# What is the smallest gate swing of a body-biased relay with a sticky contact?

**Question.** I have a micromechanical relay with a movable plate (the body) above a fixed gate. The gate gap is $g$, and the contact closes after a travel $x_c$ slightly larger than $g/3$. The contact sticks with an adhesion force $F_a$. I can put a constant bias on the body, so that the gate has to supply less voltage. How small can the gate swing become if the relay must both close and open, and how much of that swing is due to adhesion?

---

**Answer.** The gate swing must exceed the hysteresis width

$$
\Delta V=\sqrt{\frac{8kg^3}{27\varepsilon_0A}}-(g-x_c)\sqrt{\frac{2(kx_c-F_a)}{\varepsilon_0A}},
$$

and a suitable body bias brings it as close to this bound as desired. Part of $\Delta V$ comes from adhesion, and part is there even when $F_a=0$. The derivation follows.

## Premises and conventions

- The displacement $x$ is measured from the unstressed position towards the gate. The spring is linear, with restoring force $kx$.
- Gate and body form a parallel-plate capacitor of area $A$ in vacuum, without fringing fields. They have equal work functions, and no charge is trapped between them. The other electrodes exert no force.
- $V=V_G-V_B$ is the gate-to-body voltage. The bias $V_B$ is constant. The gate has two levels, $0$ and $S>0$, and stays between them during transitions. $S$ is the gate swing.
- A rigid stop holds the contact at $x_c$, with $g/3<x_c<g$. Adhesion acts at $x=x_c$ alone and can supply any pull up to $F_a$, where $0\le F_a<kx_c$.
- Damping dominates inertia, so the free plate moves in the direction of the net force and comes to rest where that force vanishes. Each gate level is held until the plate has settled.

## Step 1: the force on the free plate

The capacitance is $C(x)=\varepsilon_0A/(g-x)$. At fixed voltage the electrostatic force is the derivative of the co-energy $CV^2/2$:

$$
F_e=\frac{V^2}{2}\frac{dC}{dx}=\frac{\varepsilon_0AV^2}{2(g-x)^2}.
$$

The net force towards the gate is $N=F_e-kx$. Taking out a positive factor gives

$$
N=\frac{k}{(g-x)^2}\,\bigl[p-h(x)\bigr],\qquad
p=\frac{\varepsilon_0AV^2}{2k},\qquad h(x)=x(g-x)^2 .
$$

The sign of $N$ is therefore the sign of $p-h(x)$. The voltage enters through $p$, and the position through $h$.

The derivative is

$$
h'(x)=(g-x)(g-3x).
$$

So $h$ rises from zero at $x=0$ to its maximum at $x=g/3$, then falls towards zero at $x=g$. The maximum is

$$
h(g/3)=\frac g3\left(\frac{2g}{3}\right)^2=\frac{4g^3}{27}.
$$

## Step 2: the closing threshold

Suppose first that $p<4g^3/27$. On the rising branch of $h$ there is one position $x_s<g/3$ with $h(x_s)=p$. The net force is positive just below $x_s$ and negative just above it, so this equilibrium is stable. It is the open state.

The plate cannot leave this branch while $p\le4g^3/27$. To do so it would have to pass $x=g/3$, where $p-h\le0$ and the net force does not point towards the gate. Since $x_c>g/3$, the contact also stays open.

If instead $p>4g^3/27$, then $p>h(x)$ at every position from $0$ to $x_c$. The net force points towards the gate all the way, and the contact closes. The threshold $p=4g^3/27$ gives the pull-in voltage

$$
V_{PI}=\sqrt{\frac{8kg^3}{27\varepsilon_0A}} .
$$

An open, settled relay cannot close unless $|V|$ exceeds $V_{PI}$, and it does close if $|V|$ is held above $V_{PI}$ until the plate has settled.

## Step 3: the opening threshold

At the closed contact, the electrostatic force and adhesion pull towards the gate, while the spring pulls away. The stop can push the plate away from the gate but cannot pull it. The contact therefore stays closed as long as

$$
\frac{\varepsilon_0AV^2}{2(g-x_c)^2}+F_a\ge kx_c .
$$

Equality defines the release voltage

$$
V_{RL}=(g-x_c)\sqrt{\frac{2(kx_c-F_a)}{\varepsilon_0A}},
$$

which is real and positive because $F_a<kx_c$.

It remains to show that the plate, once detached, goes to the open state. For $|V|<V_{RL}$,

$$
p<\left(x_c-\frac{F_a}{k}\right)(g-x_c)^2\le h(x_c).
$$

Between $g/3$ and $x_c$ the function $h$ is falling, so $h(x)\ge h(x_c)>p$ there. Between $x_s$ and $g/3$ it is rising, so $h(x)>h(x_s)=p$. The net force thus points away from the gate from $x_c$ down to $x_s$, and the plate settles at $x_s$.

The two thresholds are ordered. From their definitions,

$$
\frac{V_{RL}^2}{V_{PI}^2}=\frac{(x_c-F_a/k)(g-x_c)^2}{4g^3/27}\le\frac{h(x_c)}{h(g/3)}<1 ,
$$

so $V_{RL}<V_{PI}$. For $V_{RL}\le|V|\le V_{PI}$ the relay keeps whichever settled state it had.

## Step 4: no bias can beat the hysteresis width

With $V_B$ constant, $V$ stays in an interval of length $S$. A full cycle needs two things:

1. To close, $V$ must at some time take a value $V_1$ with $|V_1|>V_{PI}$.
2. To open, $V$ must at some time take a value $V_2$ with $|V_2|<V_{RL}$.

Both values lie in the same interval. The triangle inequality then gives

$$
S\ge|V_1-V_2|\ge|V_1|-|V_2|>V_{PI}-V_{RL}=\Delta V .
$$

This argument covers either sign of the bias, including cycles in which $V$ passes through zero.

## Step 5: a bias that approaches the bound

Choose a small voltage margin $\delta$ with $0<\delta<2V_{RL}$, and set

$$
V_B=-\left(V_{RL}-\frac{\delta}{2}\right),\qquad S=\Delta V+\delta .
$$

The two gate levels then produce

$$
V_G=0:\quad V=V_{RL}-\frac{\delta}{2},\qquad\qquad
V_G=S:\quad V=V_{PI}+\frac{\delta}{2}.
$$

The first level opens the relay and the second closes it. Since $\delta$ can be made as small as desired, $\Delta V$ is the greatest lower bound of the gate swing. If the relay is to close at the upper gate level, the ideal bias is the limit $V_B\to-V_{RL}$. With a grounded body the same argument gives a bound of $V_{PI}$ for a gate that switches from $0$, so the ideal bias saves $V_{RL}$.

Dividing by $V_{PI}$ shows which ratios matter:

$$
\frac{\Delta V}{V_{PI}}=1-\frac{3\sqrt3}{2}\left(1-\frac{x_c}{g}\right)\sqrt{\frac{x_c}{g}-\frac{F_a}{kg}} .
$$

## Step 6: how much of it is adhesion?

Let $V_0$ be the release voltage for $F_a=0$:

$$
V_0=(g-x_c)\sqrt{\frac{2kx_c}{\varepsilon_0A}} .
$$

Adding and subtracting it splits the bound into two parts:

$$
\Delta V=\underbrace{(V_{PI}-V_0)}_{\text{pull-in part}}+\underbrace{V_0\left[1-\sqrt{1-\frac{F_a}{kx_c}}\right]}_{\text{adhesion part}} .
$$

Neither part contains $V_B$, so bias removes neither. The pull-in part is positive for $x_c>g/3$, because then $h(x_c)<h(g/3)$. A contact without adhesion still needs a nonzero swing.

For travel just above one third of the gap, write $x_c/g=\tfrac13+s$ with small $s>0$. Multiplying out,

$$
\left(\tfrac13+s\right)\left(\tfrac23-s\right)^2=\tfrac{4}{27}-s^2+s^3,
$$

and hence

$$
\frac{V_0}{V_{PI}}=\sqrt{1-\tfrac{27}{4}(s^2-s^3)}=1-\tfrac{27}{8}s^2+O(s^3).
$$

The pull-in part is thus $\tfrac{27}{8}s^2V_{PI}$ to second order in $s$. The adhesion part starts at first order in the force: since $\sqrt{1-f}\le1-f/2$ for $0\le f\le1$, it is at least $V_0F_a/(2kx_c)$. Bringing the travel down towards $g/3$ removes the pull-in part but leaves an adhesion part.

## Numerical illustration: a titanium nitride relay

Take a model relay whose plate, gate and contacts are titanium nitride. Its dimensions are $g=$ 100 nm, $x_c=$ 36 nm and $A=$ 100 µm². The stiffness $k=$ 50 N/m and the adhesion force $F_a=$ 300 nN are assumed, so the voltages below belong to this model and are not properties of titanium nitride.

The conditions of the derivation are met: $g/3$ is 33.3 nm, which is less than $x_c$, and the spring force at contact is $kx_c=$ 1800 nN, which exceeds $F_a$. The formulas give:

| Quantity | Value |
|---|---|
| Pull-in voltage $V_{PI}$ | 4.09 V |
| Release voltage without adhesion $V_0$ | 4.08 V |
| Release voltage with adhesion $V_{RL}$ | 3.73 V |
| Pull-in part $V_{PI}-V_0$ | 9.57 mV |
| Adhesion part $V_0-V_{RL}$ | 356 mV |
| **Lower bound of the gate swing $\Delta V$** | **365 mV** |

For closing at the upper gate level, the ideal body bias is −3.73 V. It lowers the bound on the gate swing from 4.09 V to 0.365 V. Here $s=$ 0.0267, and the second-order formula puts the pull-in part at 9.82 mV. The adhesion part is more than ten times the pull-in part, so in this model adhesion accounts for most of the remaining swing.

The plot below shows the bound $\Delta V$ against the travel $x_c$ with and without the adhesion force of 300 nN, for fixed $g=$ 100 nm, $A=$ 100 µm² and $k=$ 50 N/m. The lower curve is the pull-in part, which vanishes as $x_c$ approaches $g/3$. The vertical distance between the curves is the adhesion part, which remains there.

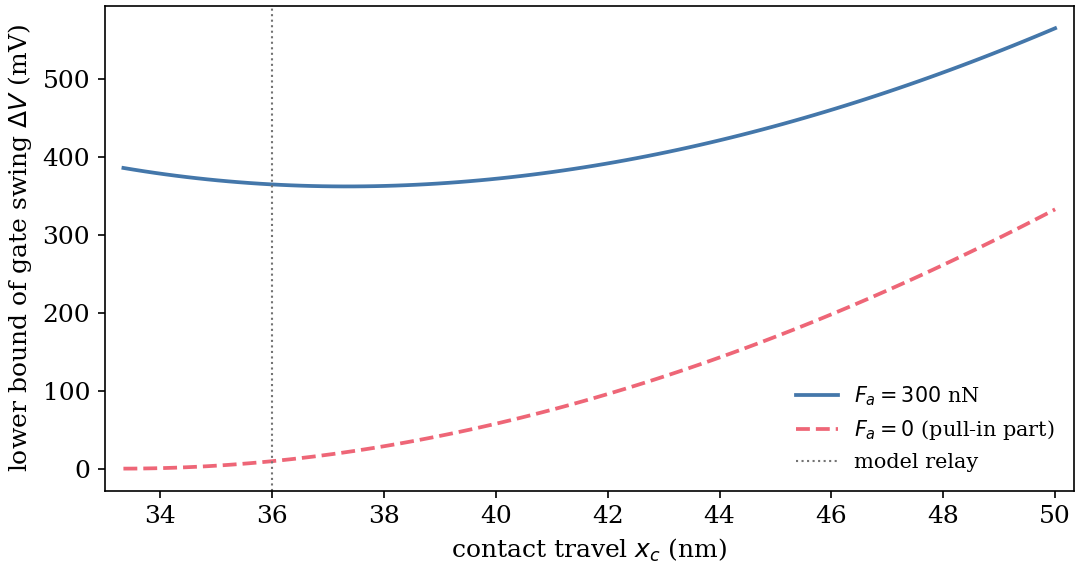

The bias also moves the open plate. At $V_B=-V_{RL}$ with the gate at $0$, the condition $h(x_s)=\varepsilon_0AV_{RL}^2/(2k)$ on the rising branch gives $x_s=$ 18.5 nm. The open contact then has a clearance of 17.5 nm, compared with 36 nm at zero voltage. The smaller gate swing is paid for with a narrower open contact.